\section*{Modulational instability of the staggered mode in a resonator ring}

\textbf{Lecturer:} Take $N$ identical undamped resonators in a ring, with $N\ge 4$ even and $x_{n+N}=x_n$. Per unit mass they obey
\begin{equation}
\ddot x_n+\omega_0^2x_n+\alpha x_n^3+D\,(2x_n-x_{n+1}-x_{n-1})=0,
\label{eq:ring}
\end{equation}
with $\omega_0^2>0$, $D>0$ and a hardening term, $\alpha>0$. In the staggered mode neighbours move in antiphase with a common amplitude $a$. We want the amplitude at which this pattern becomes unstable.

\section*{Problem 1: one oscillator in place of $N$}

\textit{Show that the staggered motion obeys a single equation, and write its solution with a phase angle.}

\textbf{Student:} The resonators are coupled and nonlinear. Why should the pattern survive at finite amplitude?

\textbf{Lecturer:} Insert $x_n=(-1)^nX(t)$. Both neighbours equal $-x_n$, so the coupling term is $4Dx_n$. The cube keeps the sign factor, because $(-1)^{3n}=(-1)^n$. All $N$ equations become
\begin{equation}
\ddot X+\omega_\pi^2X+\alpha X^3=0,\qquad \omega_\pi^2=\omega_0^2+4D .
\label{eq:duffing}
\end{equation}
For the solution, set
\begin{equation}
X=a\cos\theta,\quad S=a\sin\theta,\quad \dot\theta=R=\sqrt{\omega_\pi^2+\tfrac{\alpha}{2}(a^2+X^2)} .
\label{eq:phase}
\end{equation}
Differentiation gives three short rules:
\begin{equation}
\dot X=-SR,\qquad \dot S=XR,\qquad \dot R=-\tfrac{\alpha}{2}XS .
\label{eq:rules}
\end{equation}

\textbf{Student:} You chose $R$ by hand. Does it solve the equation of motion?

\textbf{Lecturer:} Differentiate once more and use $S^2=a^2-X^2$:
\begin{equation}
\ddot X=-X\left(R^2-\tfrac{\alpha}{2}S^2\right)=-X\left(\omega_\pi^2+\alpha X^2\right).
\end{equation}
That is \eqref{eq:duffing}. Since $R>0$, the angle $\theta$ increases steadily. Since $R$ depends on $\cos^2\theta$, each advance of $\theta$ by $\pi$ takes the same time $P$, and $X(t+P)=-X(t)$.

\section*{Problem 2: perturbations of the pattern}

\textit{Linearise about the staggered motion and separate the perturbations by wave number.}

\textbf{Lecturer:} Write $x_n=(-1)^n\,[X(t)+\eta_n(t)]$ and keep terms linear in $\eta_n$:
\begin{equation}
\ddot\eta_n+(\omega_0^2+3\alpha X^2)\eta_n+D\,(2\eta_n+\eta_{n+1}+\eta_{n-1})=0 .
\end{equation}

\textbf{Student:} The neighbours now enter with plus signs, but the coupling in \eqref{eq:ring} has minus signs.

\textbf{Lecturer:} The factor $(-1)^{n\pm1}=-(-1)^n$ reverses them. Now put $\eta_n=y(t)\cos(q_mn)$ or $y(t)\sin(q_mn)$. The ring condition requires $q_m=2\pi m/N$, and $m=0,1,\dots,N/2$ covers all perturbations. With $2+2\cos q=4-4\sin^2(q/2)$,
\begin{equation}
\ddot y+\left[\omega_\pi^2-\kappa_m+3\alpha X^2(t)\right]y=0,\qquad \kappa_m=4D\sin^2\frac{\pi m}{N}.
\label{eq:hill}
\end{equation}

\textbf{Student:} Is $m=0$ a danger to the pattern?

\textbf{Lecturer:} No. Its two solutions are $\dot X$ and $\partial X/\partial a$. They shift the time origin and the amplitude, so they lead to another staggered motion. We call the pattern unstable when some perturbation with $m\ne0$ grows exponentially under \eqref{eq:hill}.

\section*{Problem 3: two repeating perturbations}

\textit{Find two values of $\kappa$ for which \eqref{eq:hill} has a solution that changes sign after each time $P$.}

\textbf{Lecturer:} The first is $\kappa=0$ with $y=\dot X$, as the time derivative of \eqref{eq:duffing} shows. For the second, try $y=\dot S=XR$. The rules \eqref{eq:rules} give
\begin{equation}
\dot y=-S\left(R^2+\tfrac{\alpha}{2}X^2\right)=-S\left(\omega_\pi^2+\tfrac{\alpha}{2}a^2+\alpha X^2\right).
\end{equation}
The next derivative is
\begin{equation}
\ddot y=-XR\left(\omega_\pi^2+\tfrac{\alpha}{2}a^2+\alpha X^2-2\alpha S^2\right)
=-\left(\omega_\pi^2-\tfrac32\alpha a^2+3\alpha X^2\right)y .
\label{eq:edge}
\end{equation}
Comparison with \eqref{eq:hill} gives the second value,
\begin{equation}
\kappa=g,\qquad g=\tfrac32\,\alpha a^2 .
\label{eq:g}
\end{equation}

\textbf{Student:} Did you use a small amplitude anywhere?

\textbf{Lecturer:} No step expanded in $a$. Equation \eqref{eq:edge} holds for every $a>0$.

\section*{Problem 4: the threshold}

\textit{Prove that the staggered mode is unstable if and only if $a^2>\dfrac{8D}{3\alpha}\sin^2\dfrac{\pi}{N}$.}

\textbf{Student:} Two repeating solutions don't prove that anything grows between them.

\textbf{Lecturer:} The oscillation theorem for Hill's equation supplies that step. Write \eqref{eq:hill} as
\begin{equation}
\ddot y+[\Lambda-Q(t)]\,y=0,\qquad \Lambda=\omega_\pi^2-\kappa,\qquad Q=-3\alpha X^2 ,
\end{equation}
where $Q$ is continuous and has period $P$. Let $\lambda_0$ be the lowest $\Lambda$ with a $P$-periodic solution, and let $\mu_1\le\mu_2$ be the two lowest $\Lambda$ with solutions that change sign after $P$. The theorem states:
\begin{itemize}
\item for $\lambda_0<\Lambda<\mu_1$ all solutions are bounded;
\item for $\mu_1<\Lambda<\mu_2$ there is an exponentially growing solution;
\item among the sign-changing solutions, those with one zero per interval $P$ belong to $\mu_1$ and $\mu_2$.
\end{itemize}

\textbf{Student:} So we count zeros.

\textbf{Lecturer:} Yes. The solution $\dot X=-aR\sin\theta$ vanishes once while $\theta$ advances by $\pi$, and so does $XR=aR\cos\theta$. Their values of $\Lambda$ differ, hence
\begin{equation}
\mu_1=\omega_\pi^2-g,\qquad \mu_2=\omega_\pi^2 .
\end{equation}
There is exponential growth for $0<\kappa_m<g$.

\textbf{Student:} And for $\kappa_m>g$? Perhaps $\Lambda$ falls below $\lambda_0$, where the theorem promises nothing.

\textbf{Lecturer:} A constant trial function in the variational principle gives $\lambda_0\le\langle Q\rangle=-3\alpha\langle X^2\rangle<0$, where the brackets denote the mean over $P$. On the other side,
\begin{equation}
\Lambda=\omega_\pi^2-\kappa_m=\omega_0^2+4D\cos^2\frac{\pi m}{N}>0 .
\end{equation}
So $\lambda_0<\Lambda<\mu_1$, and these perturbations stay bounded. At $\kappa_m=g$ we sit on the edge $\mu_1$, where growth is at most linear in time.

Among $m=1,\dots,N/2$ the smallest $\kappa_m$ is $\kappa_1$. Instability therefore requires $\kappa_1<g$, and this condition also suffices:
\begin{equation}
\boxed{\,a^2>a_c^2=\frac{8D}{3\alpha}\,\sin^2\frac{\pi}{N}\,}
\label{eq:threshold}
\end{equation}

\textbf{Student:} Then a longer ring is worse?

\textbf{Lecturer:} At fixed $D$ and $\alpha$ it is. As $N$ grows, $\sin(\pi/N)$ falls to zero, so any fixed $a>0$ exceeds the threshold in a sufficiently long ring.

\section*{Problem 5: the growth rate at weak nonlinearity}

\textit{Let $g/\omega_\pi^2$ and $\kappa_m/\omega_\pi^2$ be small and of the same order. Find the growth rate to leading order.}

\textbf{Lecturer:} First we need the frequency $\Omega=\pi/P$ of the staggered motion. Expand $1/R$ to first order in $\alpha a^2$ and average over $\theta$, with $\langle1+\cos^2\theta\rangle=3/2$:
\begin{equation}
\frac1\Omega=\frac1\pi\int_0^\pi\frac{d\theta}{R}\simeq\frac1{\omega_\pi}\left(1-\frac{3\alpha a^2}{8\omega_\pi^2}\right),
\qquad \Omega^2\simeq\omega_\pi^2+\frac g2 .
\end{equation}
To leading order $X=a\cos\Omega t$, so $3\alpha X^2=g(1+\cos2\Omega t)$. Try $y=u\cos\Omega t+v\sin\Omega t$ with slowly varying $u$ and $v$. We drop $\ddot u$ and $\ddot v$, which are of second order, and the terms at $3\Omega$, which drive $y$ off resonance. The cosine and sine parts give
\begin{equation}
2\Omega\dot v=-(g-\kappa_m)\,u,\qquad 2\Omega\dot u=-\kappa_m v .
\label{eq:slow}
\end{equation}
Solutions proportional to $e^{\lambda t}$ then have, to leading order,
\begin{equation}
\lambda_m^2=\frac{\kappa_m(g-\kappa_m)}{4\omega_\pi^2}.
\label{eq:rate}
\end{equation}

\textbf{Student:} A hardening spring pushes back harder at large amplitude. I'd expect that to protect the pattern.

\textbf{Lecturer:} Follow one resonator through \eqref{eq:slow}. Its motion is $(a+u)\cos\Omega t+v\sin\Omega t$, so a negative $v$ means that it runs ahead in phase. If $u>0$ and $\kappa_m<g$, then $v$ falls, and the resonator with the larger amplitude moves ahead. With $v<0$ the second equation makes $u$ rise, so the coupling feeds energy to the resonator that leads. The excess amplitude reinforces itself.

\textbf{Student:} And with a softening spring?

\textbf{Lecturer:} Then $\alpha<0$ makes $g<0$. The product $\kappa_m(g-\kappa_m)$ is negative for every $m\ne0$, and \eqref{eq:rate} gives oscillation without growth at this order.

\section*{Problem 6: constants of a clamped silicon beam}

\textit{A beam of length $L$, width $b$ and thickness $h$ in the direction of motion is clamped at both ends. Find its linear and cubic stiffness for the midspan deflection $x$.}

\textbf{Lecturer:} The premises are a slender beam along $[100]$, rigid clamps, no residual stress and a stretch that is uniform along the beam. As a one-mode model take the deflection $x\,\phi(z)$ with
\begin{equation}
\phi(z)=\tfrac12\left(1-\cos\frac{2\pi z}{L}\right).
\end{equation}
Both $\phi$ and $\phi'$ vanish at the clamps, and $\phi(L/2)=1$. The needed integrals are
\begin{equation}
\int_0^L\phi''^2dz=\frac{2\pi^4}{L^3},\qquad \int_0^L\phi'^2dz=\frac{\pi^2}{2L}.
\end{equation}
With Young's modulus $E$ and second moment of area $bh^3/12$, the bending energy is $\frac12k_1x^2$. The stretch is
\begin{equation}
\varepsilon=\frac{x^2}{2L}\int_0^L\phi'^2dz=\frac{\pi^2x^2}{4L^2},
\end{equation}
and its energy $\frac12Ebh\,L\,\varepsilon^2$ equals $\frac14k_3x^4$. Hence
\begin{equation}
k_1=\frac{\pi^4Ebh^3}{6L^3},\qquad k_3=\frac{\pi^4Ebh}{8L^3}.
\label{eq:beam}
\end{equation}

\textbf{Student:} Silicon is anisotropic. Which $E$ goes in?

\textbf{Lecturer:} The one for uniaxial stress along $[100]$. Zero lateral stress fixes the lateral strain as $-C_{12}/(C_{11}+C_{12})$ times the axial strain, so
\begin{equation}
E=C_{11}-\frac{2C_{12}^2}{C_{11}+C_{12}} .
\end{equation}
The compiled values of Oses (2018) are $C_{11}=165.64$~GPa and $C_{12}=63.94$~GPa, with no temperature stated. They give $E=130$~GPa.

\section*{Problem 7: the beam array}

\textit{A ring of 16 parallel beams has $L=100$~$\mu$m, $b=2$~$\mu$m and $h=1$~$\mu$m. Equal springs join the midspans of neighbours, and an equal return spring joins the last beam to the first. Find the threshold, then judge a staggered motion of amplitude 60~nm.}

\textbf{Student:} We have no density, so we can't find $\alpha$ or $D$.

\textbf{Lecturer:} We don't need them separately. With modal mass $M$ and spring stiffness $k_c$,
\begin{equation}
\omega_0^2=\frac{k_1}{M},\qquad \alpha=\frac{k_3}{M},\qquad D=\frac{k_c}{M}.
\end{equation}
The mass cancels in $D/\alpha$, and \eqref{eq:threshold} with \eqref{eq:beam} becomes
\begin{equation}
a_c=\sqrt{\frac{8k_c}{3k_3}}\,\sin\frac\pi N=\frac{8}{\pi^2}\sqrt{\frac{k_cL^3}{3Ebh}}\,\sin\frac{\pi}{N}.
\label{eq:ac}
\end{equation}
Take massless springs with an assumed stiffness $k_c=0.05$~N/m. The beam constants are $k_1=4.22$~N/m and $k_3=3.17$~N/(m\,$\mu$m$^2$). The threshold of this model array is
\[
a_c=40.0~\mathrm{nm}.
\]
The amplitude of 60~nm lies above it, so the staggered motion is unstable.

\textbf{Student:} How many wave numbers grow?

\textbf{Lecturer:} Compare stiffnesses, that is, $M$ times the quantities in \eqref{eq:rate}. We have $Mg=\frac32k_3a^2=0.0171$~N/m, $M\kappa_1=0.00761$~N/m and $M\kappa_2=0.0293$~N/m. Since $\kappa_1<g<\kappa_2$ and $\kappa_m$ rises with $m$, growth is confined to $m=1$, one modulation wavelength around the ring.

\textbf{Student:} Unstable could still mean a very slow change. How long does it take?

\textbf{Lecturer:} The mass cancels again if we count periods $2\pi/\omega_\pi$. The number of periods for growth by a factor $e$ is
\begin{equation}
n_e=\frac{\omega_\pi}{2\pi\lambda_1}=\frac{k_1+4k_c}{\pi\sqrt{M\kappa_1\,(Mg-M\kappa_1)}} .
\end{equation}
The small parameters of Problem 5 are $g/\omega_\pi^2=0.387$\,\% and $\kappa_1/\omega_\pi^2=0.172$\,\%. The leading-order result is $n_e=166$ periods.

Growth sets in steeply at 40.0 nm for $m=1$ and only at 78.5 nm for $m=2$, which then overtakes $m=1$ at larger amplitude. The curves give the leading-order growth exponent per period, $2\pi\lambda_m/\omega_\pi$, against the amplitude $a$, with the same beams, $N=16$ and $k_c=0.05$ N/m held fixed. At the marked amplitude of 60 nm only $m=1$ grows.

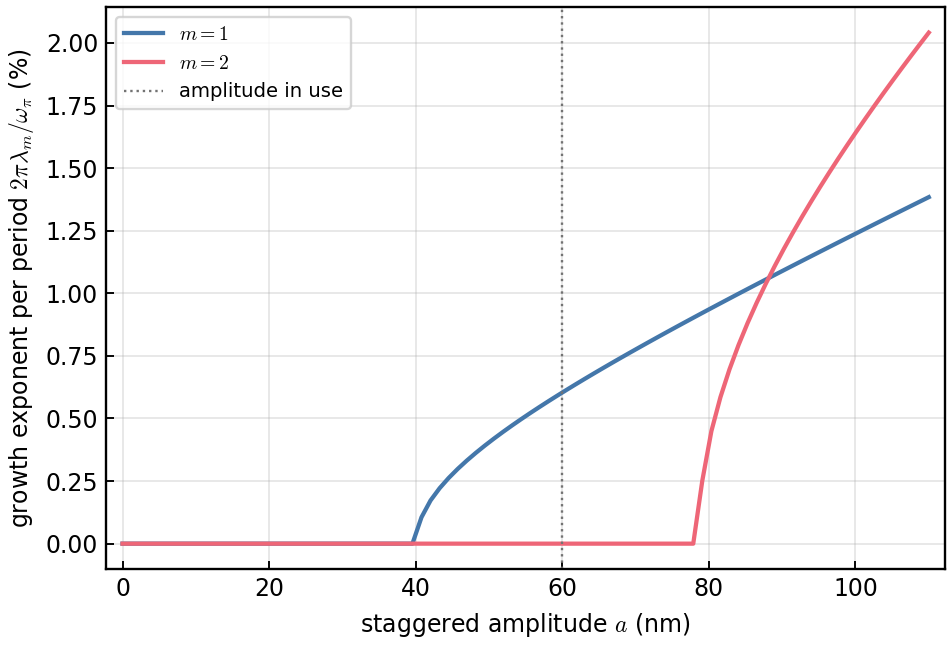

\textbf{Student:} Could I keep the amplitude and the beams, and just shorten the ring?

\textbf{Lecturer:} Put $N=8$ into \eqref{eq:ac}. The threshold rises to 78.5~nm, above the 60~nm in use. By Problem 4 no perturbation of that shorter ring grows exponentially.